# Na in ultrapure water by graphite-furnace atomic absorption: why do peak height and peak area give different concentrations?

## Question

I am working through a model of a graphite-furnace measurement of Na in ultrapure water. A volume of 20 µL of a standard containing 50 ng/L of Na is dried and atomised, and then the same volume of the water sample. The absorbance traces of the model have these features:

| Firing | Peak height | Peak area (s) | Time of the peak (ms) |
|---|---|---|---|
| Standard | 0.07047 | 0.04550 | 128 |
| Sample | 0.03361 | 0.01820 | 39.9 |

The residence time of the atoms in the tube is assumed to be $\tau$ = 0.5 s in both firings, and both tails decay with that time constant.

I have learned that the furnace signal does not depend on how fast the atoms are supplied. Besides, the release here is nearly instant: the sample peaks in less than a tenth of $\tau$, and even the standard peaks in less than a third of it. So I expected the ratio of the heights to equal the ratio of the areas, but it does not. Which ratio gives the concentration, and how can so fast a release matter?

## Answer

The ratio of the areas gives the concentration. Independence of the supply rate is a property of the time integral of the signal, and the height does not share it.

### Premises

Let $N(t)$ be the number of free Na atoms in the light path. The tube is empty before $t=0$.

**Supply.** Atoms enter at a rate $S(t)\ge 0$. All the Na in the dose enters once, as free atoms, so that

$$\int_0^\infty S(t)\,dt=N_0=\frac{cV}{m_\mathrm{Na}},$$

where $c$ is the mass concentration, $V$ the dosed volume and $m_\mathrm{Na}$ the mass of an atom.

**Loss.** Atoms leave by first-order loss, with a residence time $\tau$ that is constant during a firing and the same in both firings:

$$\frac{dN}{dt}=S(t)-\frac{N}{\tau}.\tag{1}$$

**Linear absorption.** A monochromatic beam fills a tube of cross-sectional area $a$. The atoms are spread uniformly across that area and have a constant absorption cross-section $\sigma$. The Beer–Lambert law gives the transmitted fraction $I/I_0=e^{-\sigma N/a}$, so the decadic absorbance is

$$A(t)=\log_{10}\frac{I_0}{I}=\kappa N(t),\qquad \kappa=\frac{\sigma}{a\ln 10}.\tag{2}$$

The factor $\kappa$ is the same in both firings, there is no background, and the detector follows $A(t)$ without delay.

The peak height $A_\mathrm{p}$ is the maximum of $A(t)$, reached at the time $t_\mathrm{p}$. The peak area is $Q=\int_0^\infty A\,dt$ and has the unit of time. The subscripts s and x denote the standard and the sample.

### A wrong attempt

**The following argument is wrong, and so is the concentration it reaches.**

**Step 1.** Integrate (1) over all time. The tube starts and ends empty, so the left side gives zero, and $0=N_0-\tau^{-1}\int_0^\infty N\,dt$. With (2), $Q=\kappa N_0\tau$. The form of $S(t)$ has dropped out.

**Step 2.** Consider instant release, in which all $N_0$ atoms appear at $t=0$. Then $A(t)=\kappa N_0e^{-t/\tau}$, and the height is $\kappa N_0$.

**Step 3.** Since the form of the supply drops out, the height found for instant release holds for any supply: $A_\mathrm{p}=\kappa N_0$. *(Wrong.)*

**Step 4.** The heights of the two firings are then in the ratio of their concentrations, and the sample contains

$$c_\mathrm{height}=c_\mathrm{s}\,\frac{A_\mathrm{p,x}}{A_\mathrm{p,s}}.$$

Your table gives $c_\mathrm{height}$ = 23.8 ng/L. **This is the wrong answer.**

### The symptom

Steps 1 and 3 together predict that every trace has

$$\frac{Q}{A_\mathrm{p}}=\tau\qquad\text{(consequence of the wrong step).}$$

Testing this needs neither the concentration nor $\kappa$, since both cancel. Your table gives $Q/A_\mathrm{p}$ = 0.646 s for the standard and 0.542 s for the sample. The two values differ from each other, and both exceed the 0.5 s with which the tails decay. The same inconsistency appears in the concentration: the areas give 20 ng/L, whereas the attempt requires areas and heights to agree.

A limiting case exposes the error without any data. Supply the atoms at the constant rate $N_0/T$ for a time $T$, and then stop. During the supply, (1) is solved by

$$N(t)=\frac{N_0\tau}{T}\left(1-e^{-t/\tau}\right),$$

which rises until $t=T$. Afterwards $N$ decays, so the height is

$$A_\mathrm{p}=\kappa N_0\,\frac{\tau}{T}\left(1-e^{-T/\tau}\right).\tag{3}$$

This tends to zero as $T\to\infty$ at fixed $N_0$. Step 3 claims that it stays at $\kappa N_0$, which would put all the atoms in the tube at once even when they are supplied over many residence times.

### The faulty line

The fault is in **Step 3**. Steps 1 and 2 are correct, and Step 4 inherits the error.

The supply function dropped out of Step 1 because the integration covered the whole pulse, by the end of which every atom has entered and left. The height refers to one instant. Integrating (1) up to that instant gives

$$N(t_\mathrm{p})=N_0-\underbrace{\int_{t_\mathrm{p}}^\infty S\,dt}_{\text{not yet released}}-\underbrace{\frac1\tau\int_0^{t_\mathrm{p}}N\,dt}_{\text{already lost}}.\tag{4}$$

Step 3 sets both subtracted terms to zero. Neither can be negative. For a bounded supply rate, $N(t)$ is continuous and therefore positive during some interval before its maximum, so the second term is strictly positive. The fraction of the atoms that is present at the peak,

$$h=\frac{N(t_\mathrm{p})}{N_0},$$

is thus less than 1. The correct relation for the height is

$$A_\mathrm{p}=\kappa N_0\,h,\tag{5}$$

in which $h$ depends on the supply, as (3) shows.

### The mended derivation

**The area, for any supply.** Multiplying (1) by $e^{t/\tau}$ and integrating from the empty tube gives

$$N(t)=\int_0^t S(u)\,e^{-(t-u)/\tau}\,du.$$

The integrand is non-negative, so by Tonelli's theorem the order of integration in the area may be exchanged:

$$\int_0^\infty N\,dt=\int_0^\infty S(u)\left[\int_u^\infty e^{-(t-u)/\tau}\,dt\right]du=\tau\int_0^\infty S(u)\,du=N_0\tau.$$

The bracket is the mean time spent in the beam by an atom that enters at time $u$. It equals $\tau$ whatever the value of $u$, which is why the timing of the supply has no effect. With (2),

$$\boxed{Q=\kappa N_0\tau,\qquad c_\mathrm{x}=c_\mathrm{s}\,\frac{Q_\mathrm{x}}{Q_\mathrm{s}}}\tag{6}$$

The second equation uses the premises that $V$, $\kappa$ and $\tau$ are common to the two firings and that all the Na is atomised. It gives the correct concentration, **20 ng/L**.

Dividing (6) by (5) gives $Q/A_\mathrm{p}=\tau/h$. This exceeds $\tau$ and changes with the supply, which accounts for the symptom.

**The height, for a specified supply.** To find $h$ we need the form of $S$. Assume first-order release from the wall, starting at $t=0$, with a release time $\tau_\mathrm{r}$:

$$S(t)=\frac{N_0}{\tau_\mathrm{r}}\,e^{-t/\tau_\mathrm{r}},\qquad r=\frac{\tau_\mathrm{r}}{\tau}.$$

For $r\ne1$ the solution of (1) is

$$N(t)=\frac{N_0}{1-r}\left(e^{-t/\tau}-e^{-t/\tau_\mathrm{r}}\right).$$

Its integral is $N_0(\tau-\tau_\mathrm{r})/(1-r)=N_0\tau$, in agreement with (6). For $r<1$ the first exponential outlasts the second, so the tail decays with the time constant $\tau$. Equal tails therefore do not imply equal release times.

Setting $dN/dt=0$ gives $e^{-t_\mathrm{p}/\tau_\mathrm{r}}=r\,e^{-t_\mathrm{p}/\tau}$, so that

$$t_\mathrm{p}=\frac{\tau_\mathrm{r}\ln(1/r)}{1-r},\qquad e^{-t_\mathrm{p}/\tau_\mathrm{r}}=r^{1/(1-r)}.$$

At the maximum, supply and loss balance in (1). Hence $N(t_\mathrm{p})=\tau S(t_\mathrm{p})=(N_0/r)\,e^{-t_\mathrm{p}/\tau_\mathrm{r}}$, and

$$\boxed{h(r)=r^{\,r/(1-r)}}\tag{7}$$

At $r=1$ the limit of this expression is $1/e$. Its logarithmic derivative,

$$\frac{d\ln h}{dr}=\frac{\ln r+1-r}{(1-r)^2},$$

is negative because $\ln r<r-1$ for $r\neq1$. A slower release thus gives a lower peak of the same area.

The two deficits in (4) now follow. The fraction not yet released at the peak is $e^{-t_\mathrm{p}/\tau_\mathrm{r}}=rh$, and the fraction already lost is the remainder, $1-(1+r)h$.

**Nearly instant release.** As $r\to0$, $h\to1$ and Step 2 is recovered. Since $\ln h=-r\ln(1/r)/(1-r)$, the approach to this limit is

$$1-h\sim r\ln\frac1r\qquad(r\to0).\tag{8}$$

The deficit exceeds $r$ by a factor that grows without bound as $r\to0$. The logarithm comes from $t_\mathrm{p}$: the signal keeps rising until the supply rate has fallen to the loss rate, which for small $r$ takes about $\ln(1/r)$ release times, and atoms are leaving throughout that interval.

The peak falls visibly short of the value $h=1$ claimed by Step 3 even when the release is much faster than the loss, as the plot of $h$ against $r$ shows. For first-order release, (7) follows the limiting form (8) at small $r$ and gives $h$ = 0.923 and 0.774 at the marked values $r$ = 0.020 and 0.10, which are assumed below for the sample and the standard. A constant supply with the same mean entry time, given by (3) with $T=2\tau_\mathrm{r}$, loses less height, although the area is $\kappa N_0\tau$ for both forms of supply at every $r$.

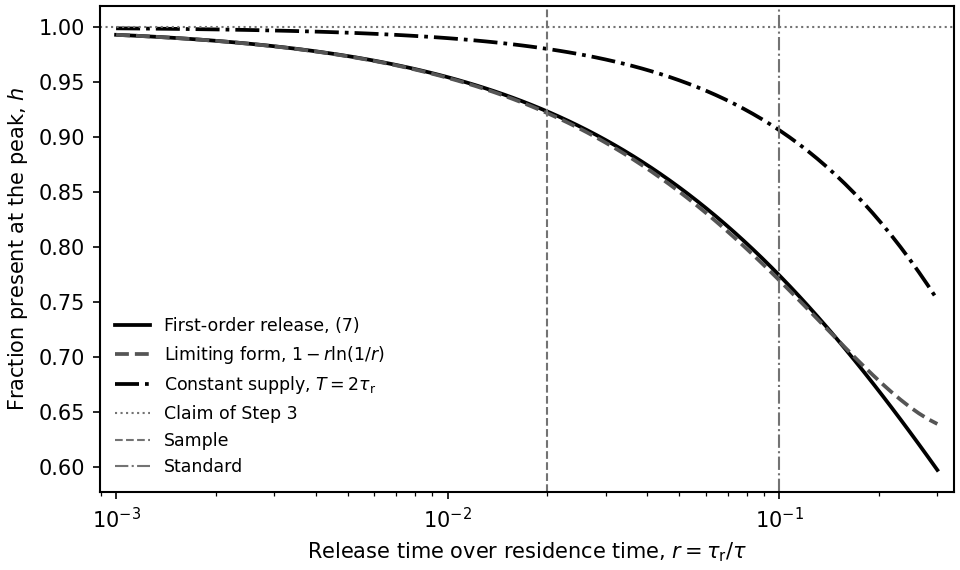

### The size of the error

Inserting (5) into Step 4 gives, for supplies of any form,

$$\frac{c_\mathrm{height}}{c_\mathrm{x}}=\frac{h_\mathrm{x}}{h_\mathrm{s}}=\frac{(Q/A_\mathrm{p})_\mathrm{s}}{(Q/A_\mathrm{p})_\mathrm{x}}.\tag{9}$$

The error can therefore be read from the two area-to-height ratios that revealed it.

Your table follows from (5), (6) and (7) with $m_\mathrm{Na}$ = 22.99 amu and these assumed parameters: $\sigma$ = 2 × 10⁻¹² cm², $a$ = 0.25 cm², a sample concentration of 20 ng/L, and release times of 10 ms for the sample and 50 ms for the standard. They give $\kappa$ = 3.47 × 10⁻¹² per atom. The results below belong to this model.

| Quantity | Standard | Sample |
|---|---|---|
| Atoms supplied, $N_0$ | 2.62 × 10¹⁰ | 1.05 × 10¹⁰ |
| $r=\tau_\mathrm{r}/\tau$ | 0.10 | 0.020 |
| Height claimed by Step 3, $\kappa N_0$ | 0.09101 | 0.03640 |
| Height from (5), $\kappa N_0h$ | 0.07047 | 0.03361 |
| Present at the peak, $h$ | 77.4 % | 92.3 % |
| Not yet released, $rh$ | 7.7 % | 1.8 % |
| Already lost, $1-(1+r)h$ | 14.8 % | 5.8 % |

The sample's release time is 2.0 % of the residence time, yet its peak falls 7.67 % short of $\kappa N_0$. The limiting form (8) gives 7.82 %. In both firings more of the deficit comes from atoms already lost than from atoms still on the wall. To bring a height within 1 % of $\kappa N_0$, (7) requires $r$ to be at most 0.00155, or a release time of at most 0.776 ms.

The standard loses a larger fraction of its height than the sample does, so the sample appears too concentrated. By (9), **the height calibration gives 23.8 ng/L in place of 20 ng/L, too high by 19.2 %.**

Equation (9) also shows how this error changes with the supply:

- **Equal release times.** The factors $h$ cancel, and the heights give the correct concentration. For the same reason, standards that share one release time have heights proportional to concentration, so a straight calibration line does not reveal the error.
- **An instantly released standard.** Here $h_\mathrm{s}=1$, and the result for the same sample is too low by 7.7 %.
- **The two release times exchanged.** The result is too low by 16.1 %.
- **The same mean release times with another form of supply.** A constant supply lasting $T=2\tau_\mathrm{r}$ has the same mean entry time as the exponential one. By (3) it has $h=(1-e^{-2r})/(2r)$, and the result is too high by 8.2 %. The mean release times therefore do not suffice to correct a height.

In each of these cases $N_0$, $\kappa$ and $\tau$ are unchanged, so by (6) the areas remain 0.04550 s and 0.01820 s, and their ratio gives 20 ng/L.